# Step coverage in a blind via: predicting the response to a change

A precursor that deposits a tungsten seed in a blind via is consumed on its way down, so the floor grows more slowly than the mouth. The ratio of the two growth rates follows from a balance between diffusion and wall reaction. At each prompt below, settle on a sign and a rough size before reading on.

## The model

The via is a cylinder of diameter $d$ and depth $L$, closed at the bottom, with aspect ratio $a=L/d$. The coordinate $x$ runs from the mouth, $x=0$, to the floor, $x=L$. The precursor has molecular mass $m$ and number density $n(x)$. The results hold under five premises.

1. The state is steady and isothermal at temperature $T$. The seed is thin compared with $d$, so the geometry is fixed.
2. Molecules collide with the walls rather than with each other, and those that do not react leave the wall diffusely. The via is long, $a\gg1$, and the axial flux is taken to follow Knudsen's law, $-D\,dn/dx$, with $D=\bar v d/3$ and mean speed $\bar v=\sqrt{8k_BT/\pi m}$.
3. Molecules strike unit area at the rate $n\bar v/4$. Each impact leads to deposition with a sticking probability $s\ll1$, which is independent of $n$ and the same on the side wall and the floor. The loss per unit area is thus first order, $\Gamma=k_wn$ with $k_w=s\bar v/4$.
4. The density changes little over one diameter, so a single value $n(x)$ describes each cross-section.
5. The precursor partial pressure $p$ at the mouth is prescribed, and the ideal gas law gives $n(0)=n_0=p/k_BT$.

Every reacting molecule is taken to add the same volume of film, so the growth rate is proportional to $\Gamma$. We define the step coverage as the growth rate on the floor divided by that on the side wall at the mouth:

$$C=\frac{\Gamma(L)}{\Gamma(0)}=\frac{n(L)}{n_0}.$$

## From the balance to the coverage

> **Predict.** Each flight from wall to wall moves a molecule about one diameter up or down. How many diameters deep does it get before it reacts?

A molecule survives about $1/s$ impacts. A random walk of $1/s$ steps covers about $1/\sqrt s$ step lengths. The coverage should therefore be governed by the ratio of $a$ to this range, that is, by $a\sqrt s$.

To calculate it, balance the net diffusive supply to a thin slice against the loss on its rim:

$$\frac{\pi d^2}{4}\,D\,\frac{d^2n}{dx^2}=\pi d\,k_wn\quad\Longrightarrow\quad\frac{d^2n}{dx^2}=\frac{3s}{d^2}\,n.$$

The decay length is $d/\sqrt{3s}$, so premise 4 requires $\sqrt{3s}\ll1$. At the floor the arriving flux equals the loss, $-D\,dn/dx=k_wn$, where $k_w/D=3s/4d$. Introduce

$$\xi=\frac xL,\qquad u=\frac n{n_0},\qquad \phi=a\sqrt{3s},\qquad \beta=\frac{\sqrt{3s}}4.$$

With primes for derivatives in $\xi$, the problem becomes $u''=\phi^2u$ with $u(0)=1$ and $u'(1)=-\beta\phi\,u(1)$. Its solution is

$$u(\xi)=\frac{\cosh[\phi(1-\xi)]+\beta\sinh[\phi(1-\xi)]}{\cosh\phi+\beta\sinh\phi}.$$

Setting $\xi=1$ gives the step coverage:

$$\boxed{C=\frac1{\cosh\phi+\dfrac{\sqrt{3s}}4\sinh\phi},\qquad\phi=a\sqrt{3s}}\tag{1}$$

The combination $a\sqrt s$ appears as predicted. The term in $\sinh\phi$ comes from consumption on the floor.

## Three tools for predicting

**Separating the floor.** With $\tau=\tanh\phi$, equation (1) reads

$$C=\frac{C_0}{1+\beta\tau},\qquad C_0=\frac1{\cosh\phi}.\tag{2}$$

Since $\tau<1$, the simpler expression $C_0$ exceeds $C$ by a fraction smaller than $\beta$.

**Weak depletion.** Expanding the hyperbolic functions gives

$$\frac1C-1=\frac32sa^2+\frac34sa+\dots\tag{3}$$

The first term belongs to the side wall and the second to the floor. All further terms are positive and of order $s^2$ or higher.

**Sensitivities.** Logarithmic differentiation of (1) gives

$$S_a=\frac{\partial\ln C}{\partial\ln a}=-\phi\,\frac{\tau+\beta}{1+\beta\tau},\qquad S_s=\frac{\partial\ln C}{\partial\ln s}=\frac{S_a}2-\frac{\beta\tau}{2(1+\beta\tau)}.\tag{4}$$

Both are negative, so raising $a$ or $s$ lowers the coverage. If one of them is multiplied by a factor $r$, the tangent on a logarithmic plot gives the estimate

$$C_{\rm new}\approx C\,r^{S},\tag{5}$$

where $S$ is the matching sensitivity. The fraction $(\tau+\beta)/(1+\beta\tau)$ increases with both $\tau$ and $\beta$ while they are below 1. Both sensitivities therefore grow in magnitude with $a$ and with $s$. The logarithmic plot bends downward, and estimate (5) lies above the value from (1).

## The reference via

Take $d$ = 1 µm, $L$ = 20 µm and $T$ = 650 K. The model precursor has the mass of WF₆, 298 amu, and an assumed sticking probability $s$ = 0.001. All the numerical results below are those of this model.

For premise 2, assume a total pressure $P$ = 20 Pa at the mouth and a hard-sphere collision diameter $\sigma$ = 0.5 nm. The mean free path $\ell=k_BT/(\sqrt2\,\pi\sigma^2P)$ is then 404 µm, longer than the via.

The mean speed is 215 m/s and $D$ = 0.716 cm²/s. The two dimensionless groups are $\phi$ = 1.10 and $\beta$ = 0.0137, and equation (1) gives **$C$ = 0.595**. The sensitivities are $S_a$ = −0.880 and $S_s$ = −0.446. Each change below starts from this reference.

## Change 1: twice the depth

> **Predict.** The depth goes from 20 µm to 40 µm. Does the coverage fall to half its value, or further?

**Reasoning.** Doubling $L$ doubles $\phi$ and leaves $\beta$ unchanged. The identity $\cosh2\phi=2\cosh^2\phi-1$ turns $C_0$ into $C_0^2/(2-C_0^2)$, which is less than the square of $C_0$. From the reference value $C_0$ = 0.602 we expect about 0.221, less than half the starting coverage.

**Calculation.** With $\phi$ = 2.19, equation (1) gives $C$ = 0.218. The coverage keeps 36.6 % of its reference value.

> **Predict.** What happens if the diameter is then doubled too?

Equation (1) contains $L$ and $d$ through their ratio alone. Restoring $a$ restores $C$ = 0.595: the longer path is offset by a decay length $d/\sqrt{3s}$ that is twice as long.

## Change 2: a liner narrows the via

> **Predict.** A uniform liner of thickness $t$ = 100 nm covers the top surface, side wall and floor before the seed is grown. With $s$ unchanged, how much coverage is lost?

**Reasoning.** The top surface and the floor both rise by $t$, so the depth stays the same while the diameter shrinks to $d-2t$. The narrower via has a smaller $D$ and more wall area per unit volume, and both changes deplete the precursor. The aspect ratio rises by the factor $r=d/(d-2t)$ = 1.25. Estimate (5) with $S_a$ predicts a coverage somewhat below 0.489.

**Calculation.** At $a$ = 25, equation (1) gives $C$ = 0.472, a relative loss of 20.7 %.

## Change 3: a floor that does not react

> **Predict.** The floor is made inert while the side wall keeps its sticking probability. How much faster does the foot of the side wall grow?

**Reasoning.** Removing a sink raises the density, so the sign is positive. The floor has $1/(4a)$ of the area of the side wall. Its supply, however, must diffuse through the full depth, whereas for weak depletion the supply to the side wall travels half the depth on average. The two contributions to $1/C-1$ thus stand in the ratio $1:2a$, as equation (3) confirms. Removing the share $1/(2a+1)$ of $1/C-1$ raises the density at the bottom by a fraction of about $(1-C)/(2a+1)$, or 0.99 %.

**Calculation.** The floor condition becomes $u'(1)=0$, which amounts to setting $\beta=0$. The ratio $n(L)/n_0$ rises to $C_0$ = 0.602. By equation (2) the relative gain is $\beta\tau$ = 1.09 %. The side wall accounts for most of the depletion in this via.

## Change 4: more precursor, or a lighter one

> **Predict.** First the pressure is doubled at fixed gas composition. Then, as a separate change, the molecular mass is halved at fixed $p$ and $s$. Does either improve the coverage?

**Reasoning.** Diffusion and wall loss are both linear in $n$, so doubling $n_0$ doubles the whole profile and leaves its shape unchanged. A lighter molecule diffuses faster, but it also strikes the wall more often by the same factor. Neither change should affect $C$.

**Calculation.** The groups $\phi$ and $\beta$ contain the gas properties through $k_w/D=3s/4d$, from which $\bar v$ has cancelled and in which $n_0$ does not appear. The coverage remains 0.595. The growth rate itself does respond, since

$$\Gamma(0)=\frac{s\,p}{\sqrt{2\pi mk_BT}},\qquad\Gamma(L)=C\,\Gamma(0).\tag{6}$$

Doubling the pressure doubles both rates, and halving the mass multiplies both by $\sqrt2$. At the doubled pressure the mean free path is 202 µm, still longer than the via.

## Change 5: a hotter wafer

Let the sticking probability follow an Arrhenius law with an assumed activation energy $E_a$ = 0.7 eV:

$$\frac{s(T_1)}{s(T)}=\exp\left[\frac{E_a}{k_B}\left(\frac1T-\frac1{T_1}\right)\right].\tag{7}$$

> **Predict.** The temperature rises by 25 K at fixed $p$. Diffusion becomes faster. Does the coverage rise?

**Reasoning.** Change 4 showed that the molecular speed cancels, so temperature acts on $C$ through $s$. A higher $s$ shortens the decay length, and the coverage must fall. Equation (7) multiplies $s$ by $r$ = 1.59, and estimate (5) with $S_s$ predicts a coverage somewhat below 0.484.

**Calculation.** At $T_1$ = 675 K we have $\phi$ = 1.38 and $C$ = 0.466. By equation (6), the rate at the mouth rises by the factor $r\sqrt{T/T_1}$ = 1.56, while the rate on the floor rises by the smaller factor 1.22.

## Change 6: a more reactive precursor

> **Predict.** The sticking probability is doubled at fixed $p$, $T$ and $m$. The coverage falls, but does the floor grow faster or more slowly than before? Answer for both the reference via and the via of twice the depth.

**Reasoning.** The floor rate is proportional to $sC$. Each arriving molecule is more likely to react, but fewer arrive. The logarithmic response is $1+S_s$, so the floor gains from a small increase of $s$ if $S_s>-1$ and loses if $S_s<-1$. Dropping $\beta$ in equation (4) puts the dividing point at

$$\phi\tanh\phi=2,$$

whose root is $\phi$ = 2.07. The reference via, at $\phi$ = 1.10, lies below this value, and the deeper via, at $\phi$ = 2.19, lies above it. We expect opposite signs. Estimate (5) gives upper limits $2^{1+S_s}$ for the factor by which the floor rate changes: 1.47 for the reference via and 0.949 for the deeper one, where $S_s$ = −1.08.

**Calculation.** In the reference via the coverage falls to 0.399, and the floor rate is multiplied by 1.34. In the deeper via the coverage falls from 0.218 to 0.0884, and the floor rate is multiplied by 0.811. There the more reactive precursor grows the floor more slowly.

Because $|S_s|$ increases steadily with $s$, the floor rate has a single maximum, at $S_s=-1$. For the reference geometry the full equation (4) places it at $s$ = 0.00347.

Compared with the reference via ($a$ = 20), the via of twice the depth reaches its greatest floor rate at a much smaller sticking probability. The plot shows the floor rate, proportional to $sC$ with $C$ from equation (1), at fixed $p$, $T$ and $m$, each curve divided by its own value at $s$ = 0.001. There the reference via is still climbing while the deeper one has just passed its maximum, so doubling $s$ takes the first curve up to 1.34 and the second down to 0.811.

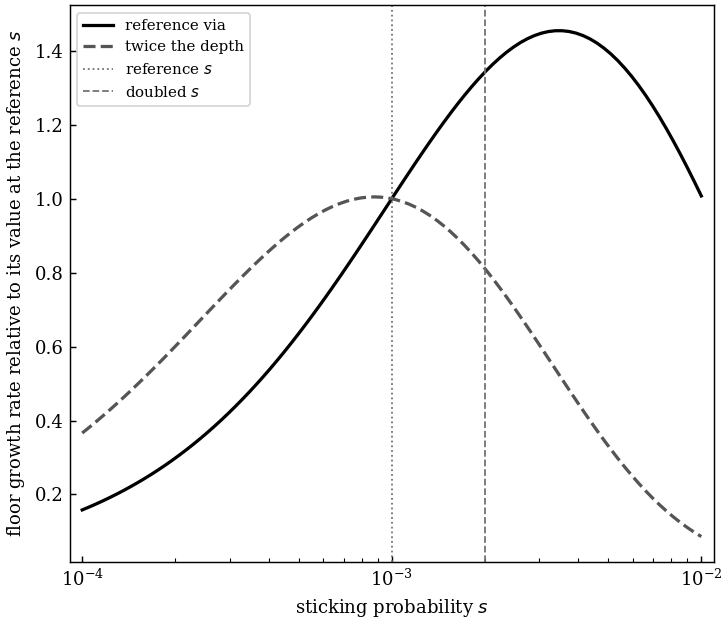

## Using the responses together

> **Predict.** The reference via must reach a coverage $C_*$ = 0.9 with no loss of growth rate at the mouth. Which way should temperature and pressure move?

**Reasoning.** Temperature changes both coverage and rate, whereas pressure changes the rate and leaves the coverage alone. The wafer should therefore be cooled until the coverage is reached, and the pressure then raised to recover the rate. Since the omitted terms in equation (3) are positive, the required sticking probability $s_*$ obeys

$$s_*<\frac{4\,(1/C_*-1)}{3a(2a+1)},$$

and the right side equals 1.81 × 10⁻⁴.

**Calculation.** Solving equation (1) gives $s_*$ = 1.77 × 10⁻⁴. Inverting equation (7),

$$\frac1{T_*}=\frac1T+\frac{k_B}{E_a}\ln\frac s{s_*},$$

gives $T_*$ = 571 K. By equation (6), the mouth rate is restored when the pressure is multiplied by $(s/s_*)\sqrt{T_*/T}$ = 5.28. At fixed gas composition the mean free path becomes 67.2 µm, which still exceeds the depth. The mouth then grows at its reference rate, and the floor grows faster than in the reference via by the factor $C_*/C$ = 1.51.